Where to measure the planarisation length: a two-site model

Polishing across a step in pattern density leaves a thickness profile whose width is the planarisation length of the pad. When the amplitude of the profile and the position of the density step are known, two measurement sites suffice to recover this length in closed form. When well placed they reach, to first order in the noise, the error bound that holds for any arrangement of sites.

Thickness across a density step

An oxide film covers a pattern of fine lines. Over the lines it is raised and has initial thickness z₀; between them its surface lies lower by the step height z₁. The layout density ρ₀ is the local area fraction of raised oxide, treated as a continuum. The effective density ρ is the convolution of ρ₀ with the normalised Gaussian kernel exp[−(r/s)²/2]/(2πs²), where r is distance in the wafer plane. We define the planarisation length as the standard deviation s of this kernel and hold ρ fixed during the polish.

By Preston's law, the removal rate at fixed speed is proportional to pressure. Let K be the rate on a blanket film. While a step remains, the raised areas are taken to carry the whole load, so they recede at K/ρ and the low areas stay put. The step vanishes at t₁ = ρz₁/K, after which the surface recedes at K. For t ≥ t₁ the thickness over the lines is

h = z₀ − z₁ − K(t − t₁) = z₀ − z₁ − Kt + z₁ρ.  (1)

Now let two half-planes meet at x = 0, with ρ₀ = ρₘ − c/2 for x < 0 and ρ₀ = ρₘ + c/2 for x > 0. The contrast c is positive, and both densities lie between 0 and 1. Integration along the boundary reduces the kernel to a one-dimensional Gaussian of the same s. Integration across the boundary then gives ρ(x) = ρₘ + (c/2) erf(x/(s√2)). We require Kt ≥ z₁(ρₘ + c/2), so that every step has vanished, and h > 0 on both sides. Then

h(x) = hₘ + (A/2) erf(x/(s√2)),  (2)

with amplitude A = z₁c and mid-level hₘ = z₀ − z₁ − Kt + z₁ρₘ.

The sensitivity of the thickness to s is

∂h/∂s = −(A/s) f(x/s),  f(u) = u exp(−u²/2)/√(2π).  (3)

It vanishes at the boundary, where h = hₘ whatever s may be, and tends to zero on the distant plateaus. Since f′(u) = (1 − u²) exp(−u²/2)/√(2π), its magnitude is greatest at x = ±s, where

|f(±1)| = 1/√(2πe).  (4)

Two sites in closed form

Place one site at x = +a and one at x = −a, and take N/2 readings at each, with N even. The readings of a site may be spread along the boundary, since h does not vary in that direction. Each reading has an independent Gaussian error of zero mean and standard deviation q. The amplitude A and the position of the boundary are known.

Let Δ be the mean reading at +a minus the mean reading at −a. Each mean has variance 2q²/N, so Δ has standard deviation σ_Δ = 2q/√N. By (2) its expectation is

D = A erf(a/(s√2)),  (5)

from which hₘ has cancelled. As s rises from zero to infinity, D falls monotonically from A to zero. A measured difference with 0 < Δ < A therefore determines one estimate,

ŝ = a/[√2 erf⁻¹(Δ/A)],  (6)

where erf⁻¹ is the inverse error function.

With u = a/s, the slope of (5) is ∂D/∂s = −2(A/s) f(u). To first order in the noise, the standard error of ŝ is σ_Δ divided by the magnitude of this slope:

σ = qs/[A √N f(u)].  (7)

By (4), the error is least at a = s, where it equals

σ_min = qs √(2πe)/(z₁c √N).  (8)

Any other placement multiplies it by

σ/σ_min = exp[(u² − 1)/2]/u.  (9)

Comparison with any arrangement of sites

Let the N readings now be taken at arbitrary positions xᵢ, with every parameter but s known. For independent Gaussian errors the Fisher information on s is

J = (1/q²) Σᵢ (∂h(xᵢ)/∂s)² = (A/qs)² Σᵢ f(xᵢ/s)².  (10)

By (4), no term of the last sum exceeds 1/(2πe), so J ≤ NA²/(2πe q²s²). The Cramér–Rao inequality states that an unbiased estimator has a standard error of at least 1/√J. Hence no arrangement gives such an estimator an error below σ_min. The information takes its greatest value when each reading lies at +s or −s, and moving any reading elsewhere lowers it. The two-site result (8) is thus the general minimum, and further distinct sites cannot improve on it.

With hₘ known, the readings may be divided between the two sides at will. If hₘ must be fitted too, the division matters. Put n₊ readings at +s and n₋ at −s, and write g = A/(s√(2πe)). The Fisher matrix for (hₘ, s) has diagonal elements N/q² and Ng²/q², and off-diagonal element (n₋ − n₊)g/q². Its inverse gives the variance bound q²N/(4n₊n₋g²) for s. This equals σ_min² when n₊ = n₋ and is larger otherwise. The balanced pair therefore needs no knowledge of z₀, K or t, which enter (2) through hₘ.

A stiff-pad calibration

Take a model pad and film with assumed values s = 3 mm, K = 5 nm/s, z₀ = 1500 nm and z₁ = 600 nm, and an assumed reading noise q = 5 nm. The densities on the two sides are 0.25 and 0.75, the polish lasts 120 s, and N = 20. The blanket removal of 600 nm exceeds the 450 nm needed to clear the last step, so (2) applies. It gives A = 300 nm and hₘ = 600 nm, while σ_Δ = 2.24 nm. Equations (5), (8) and (9) yield the following values for this model.

a (mm)    D (nm)    σ (mm)    σ/σ_min
1.0    78.3    0.0889    1.92
2.0    148.5    0.0525    1.14
3.0    204.8    0.0462    1.00
4.0    245.3    0.0511    1.11
6.0    286.3    0.104    2.24
9.0    299.2    0.841    18.20

The widest pair has the largest thickness difference and also the largest error. The minimum error is 0.0462 mm, or 1.54 percent of s. If the same readings are instead spaced 1 mm apart in a scan centred on the boundary, (10) gives a bound of 0.0769 mm, which is 1.66 times as large.

Suppose that the pair at a = 3 mm returns a made-up reading Δ = 202 nm. Equation (6) gives ŝ = 3.059 mm. Inserting Δ + σ_Δ and Δ − σ_Δ in (6) gives an interval from 3.012 to 3.106 mm. Because D is monotonic in s, an interval so constructed covers the true s with the Gaussian probability of 68.3 percent, without linearisation. Its half-width, 0.0471 mm, agrees within 1 percent with (7) evaluated at ŝ.

The best placement depends on the length being sought, so a must be chosen from a prior guess. By (9), σ/σ_min stays below 1.1 for u between 0.709 and 1.32. A pair at 3 mm thus comes within that factor of the minimum for any true s between 2.27 and 4.23 mm.

When the amplitude is unknown

If A is also unknown, (5) is one equation for two unknowns. Add a second pair of sites on the plateaus, in the limit |x| → ∞, whose difference measures A. Give a fraction w of the readings to the inner pair, and treat w as continuous. The ratio of the two differences estimates E = erf(u/√2), with first-order variance

(4q²/(NA²)) [1/w + E²/(1 − w)].

The bracket has its minimum, (1 + E)², at w = 1/(1 + E). Since |∂E/∂s| = 2f(u)/s, the error (7) is multiplied by 1 + E. Minimising (1 + E)/f(u) over u leads to

2f(u) = (1 − u²)(1 + E),

whose positive root is u = 0.840. The inner sites move in to 2.52 mm from the boundary and take a fraction w = 0.625 of the readings. The standard error becomes 1.64 σ_min, or 0.0759 mm for the model pad.

The distance a of the pair from the boundary is varied in the plot, which shows the first-order standard error at fixed s = 3 mm, A = 300 nm, q = 5 nm and N = 20. With A known, the error (7) touches σ_min at a = s and rises on either side of a broad minimum. With A unknown and the best w taken at each a, the curve lies higher by the factor 1 + E, which grows with a and so shifts the minimum inward to 2.52 mm.

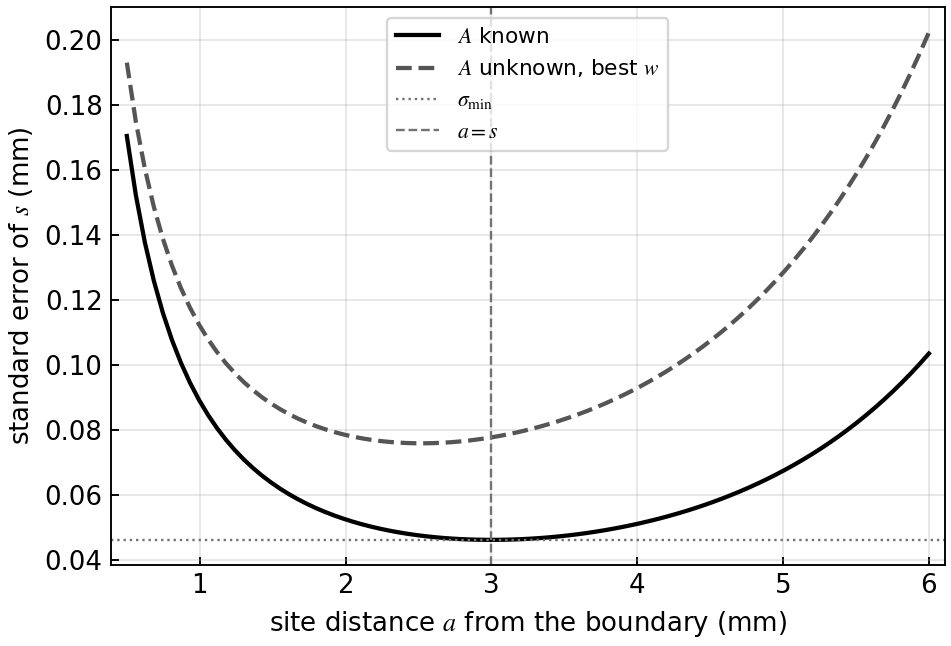

